Newman superposition model: limits and scaling

1. Premises and convention

The crystal field on one electron in a shell of orbital angular momentum l is written in the Wybourne convention,

V = Σ B(k,q) C(k,q),  C(k,q) = √(4π/(2k+1)) Y(k,q),

where Y(k,q) are spherical harmonics. Parity and the triangle rule restrict the ranks acting within the shell to even k ≤ 2l. Rank 0 shifts all levels equally and is dropped. We assume that identical ligands contribute additively, that each contribution is axially symmetric about its bond, and that rank k falls with bond length R as R^(−tₖ), with tₖ > 0.

One ligand then contributes Σ B̄ₖ(R) Pₖ(cos ω), with Pₖ a Legendre polynomial and ω the angle between electron and bond. The addition theorem separates the two directions, and summing over ligands j gives

B(k,q) = Σⱼ B̄ₖ(R₀) (R₀/Rⱼ)^tₖ C(k,q)*(θⱼ,φⱼ).  (1)

The intrinsic parameter B̄ₖ(R₀) is thus the B(k,0) of one ligand on the z axis at the reference distance R₀. Applying the theorem again gives the rotational invariant

Nₖ² = Σ |B(k,q)|² = Σᵢⱼ B̄ₖ(Rᵢ) B̄ₖ(Rⱼ) Pₖ(cos ωᵢⱼ),  (2)

where the first sum runs over q and ωᵢⱼ is the angle between two bonds.

2. Intrinsic parameters from orbital energies

A ligand on the z axis shifts orbital m by a constant plus Σ B̄ₖ cₖ(m), where cₖ(m) = ⟨lm|C(k,0)|lm⟩. Call the shifts for |m| = 0, 1, 2 eσ, eπ, eδ. For d electrons c₂ = 2/7, 1/7, −2/7 and c₄ = 2/7, −4/21, 1/21. Solving the three equations gives

B̄₂ = eσ + eπ − 2eδ,  B̄₄ = (3/5)(3eσ − 4eπ + eδ).

For eδ = 0 and ρ = eπ/eσ ≥ 0, the ratio is B̄₄/B̄₂ = −12/5 + 21/[5(1+ρ)]. It tends to 9/5 − 21ρ/5 for small ρ and to −12/5 + 21/(5ρ) for large ρ, changing sign at ρ = 3/4.

3. Dimensional analysis and the exponents

B̄ₖ is an energy and tₖ a pure number. By (1), each B(k,q) is B̄ₖ at the size of the ligand cage times a function of shape and tₖ. Dimensions do not fix tₖ, because the orbital radius r supplies a second length. For a point charge −Ze outside the electron cloud, the multipole expansion gives B̄ₖ = Ze²⟨r^k⟩/R^(k+1) in Gaussian units, so tₖ = k + 1.

To test the power-law premise, add a term of the same sign proportional to R^(−n), with g = n − k − 1 > 0. Its ratio to the point-charge term is y ∝ R^(−g), and the local exponent is

t = −d ln|B̄ₖ|/d ln R = k + 1 + gy/(1+y).

At long range t ≈ k + 1 + gy, and at short range t ≈ n − g/y. The crossover is y = 1. Differentiating again shows that a single power matched at R₀ omits from ln|B̄ₖ| the leading term g²ys²/[2(1+y)²], with s = ln(R/R₀) and y taken at R₀. This term peaks at the crossover, where it equals g²s²/8. From here on each tₖ is constant.

4. Axial strain

Multiply every z coordinate by λ = 1 + ε, keeping x and y fixed. Below, B̄ₖ is taken at the unstrained bond length.

Octahedron. With ligands on the axes and ε = 0, equation (1) gives B(2,0) = 0 and B(4,0) = (2 + 4·3/8)B̄₄ = 7B̄₄/2. The orbitals m = 0 and |m| = 1 belong to the two cubic levels, so

10Dq = [c₄(0) − c₄(1)] B(4,0) = 5B̄₄/3.

Strain moves the two axial ligands and changes no angle:

B(2,0) = 2B̄₂(λ^(−t₂) − 1).

• Small strain: B(2,0) ≈ −2t₂B̄₂ε[1 − (t₂+1)ε/2].
• Large λ: B(2,0) approaches the square-planar value −2B̄₂, with relative correction −λ^(−t₂).
• Small λ: B(2,0) approaches the axial-pair term 2B̄₂λ^(−t₂), with relative correction −λ^t₂.

The linear term meets the square-planar plateau at the crossover ε = 1/t₂.

Cube. Put eight ligands along (±1, ±1, ±λ) and define u = (λ² − 1)/3. Every bond grows by the factor √(1+u), and P₂(cos θ) = u/(1+u). Hence

B(2,0) = 8B̄₂ u (1+u)^(−1−t₂/2).  (3)

• Small strain: B(2,0) ≈ (16/3)B̄₂ε[1 − (2t₂+1)ε/6].
• Large λ: B(2,0) ≈ 8B̄₂u^(−t₂/2)[1 − (1 + t₂/2)/u].
• Small λ: B(2,0) ≈ −4(3/2)^(t₂/2)B̄₂[1 − (t₂+6)λ²/4].

The linear term comes from the change of angle. It is independent of t₂ and opposite in sign to that of the octahedron. Angular growth gives way to radial decay at the extremum u = 2/t₂, that is, at ε = √(1 + 6/t₂) − 1.

5. Width of the Er³⁺ multiplet

Model Er³⁺ as 4f¹¹ in the Russell–Saunders multiplet ⁴I with J = 15/2, and treat the field to first order within it. Let Δ be the root-mean-square deviation of its 16 energies from their mean.

The state with projection J has seven spin-up electrons and spin-down electrons in m = 3, 2, 1, 0. Since cₖ(m) is even in m and sums to zero, C(k,0) summed over the electrons has the expectation value cₖ(0)/2. For f electrons cₖ(0) = 4/15, 2/11, 100/429 at k = 2, 4, 6. The Wigner–Eckart theorem and the orthogonality of 3j symbols give

Δ² = Δ₂² + Δ₄² + Δ₆²,  Δₖ = wₖNₖ,  wₖ = cₖ(0)/[8√(2k+1) |Wₖ|],

where Wₖ is the 3j symbol (J k J; −J 0 J). The weights are w₂ = 0.0720, w₄ = 0.0571 and w₆ = 0.125. For the strained cube, (2) yields

Δₖ = 4wₖ|B̄ₖ| (1+u)^(−tₖ/2) √Gₖ,  (4)

with Gₖ = 1 + 2Pₖ(χ) + Pₖ(2χ−1) and χ = λ²/(2+λ²).

Size. Scaling the cage by exp(s) multiplies Δₖ by exp(−tₖs). Expanding ln Δ gives the change

δ ln Δ ≈ −t̄s + vs²,  (5)

where t̄ and v are the mean and variance of tₖ with weights Δₖ²/Δ². Take t₂ < t₄ < t₆ and ε ≠ 0.

• Large cages: Δ ≈ Δ₂[1 + Δ₄²/(2Δ₂²)], with a correction proportional to R^(−2(t₄−t₂)).
• Small cages: Δ ≈ Δ₆[1 + Δ₄²/(2Δ₆²)], with a correction proportional to R^(2(t₆−t₄)).

Given the widths at unstrained bond length R, ranks k and p cross at the length R(Δₚ/Δₖ)^(1/(tₚ−tₖ)).

Shape. At ε = 0, χ = 1/3 and Gₖ is stationary, because the derivative of Pₖ is odd. Rank 2 enters Δ² at order ε². The first-order change therefore comes from the bond lengthening ε/3:

Δ ≈ Δ(0)(1 − t̄ε/3),

with t̄ taken at ε = 0. For large λ, Gₖ tends to 4 and Δₖ/Δ₂ falls as u^(−(tₖ−t₂)/2), so rank 2 takes over. We define the crossover strain by Δ₂² = Δ₄² + Δ₆².

6. Numbers for two model garnet sites

Two strained cubes, A and G, stand for the Er³⁺ site in Y₃Al₅O₁₂ and Y₃Ga₅O₁₂. Their geometry and all parameters are assumed, so the results belong to the model cages.

The assumed unstrained bond lengths are 2.35 Å for A and 2.40 Å for G, with ε = 0.05 in both. At R₀ = 2.35 Å we assume B̄₂ = 200 meV, B̄₄ = 70 meV and B̄₆ = 40 meV, with t₂ = 4, t₄ = 7 and t₆ = 10. Equations (3) and (4) give:

Quantity | Cage A | Cage G
B(2,0) in meV | 49.4 | 45.4
Δ₂ in meV | 3.56 | 3.27
Δ₄ in meV | 14.5 | 12.5
Δ₆ in meV | 21.2 | 17.1
Δ in meV | 25.9 | 21.4
Crossover strain on stretching | 0.255 | 0.237

For cage A the linear term of (3) gives B(2,0) = 53.3 meV, and the leading correction brings it to 49.3 meV. The maximum of B(2,0) lies at ε = 0.581, beyond both crossover strains.

Cage A has t̄ = 8.95 and v = 2.39. Going to G means s = 0.0211. The first term of (5) predicts a width ratio G/A of 0.8283, both terms give 0.8291, and (4) gives 0.8292.

At the assumed strain, rank 6 makes the largest contribution to Δ for unstrained bond lengths below 2.67 Å. Rank 4 leads from there to 3.75 Å, and rank 2 beyond. Both cages lie in the rank-6 regime, although B̄₂ is their largest intrinsic parameter.

The width Δ and its parts Δ₂, Δ₄ and Δ₆ from (4) are plotted against the unstrained bond length R on logarithmic axes, at ε = 0.05 and with the assumed B̄ₖ(R₀) and tₖ held fixed. Each part is a straight line of slope −tₖ, and the leading rank changes at the marked lengths 2.67 Å and 3.75 Å. The total bends smoothly from the steep rank-6 line in small cages toward the shallower rank-2 line in large ones.

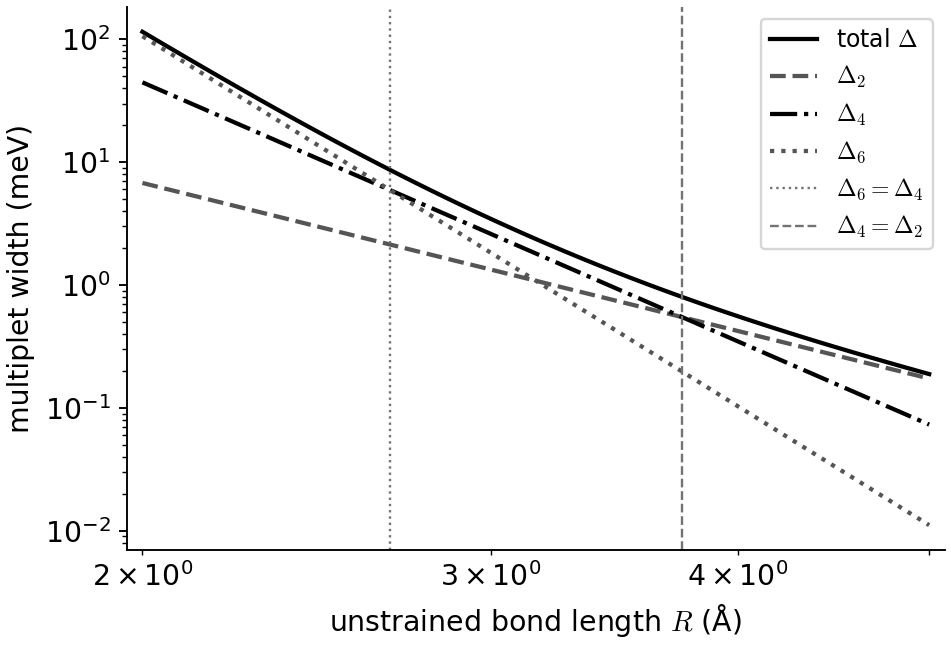

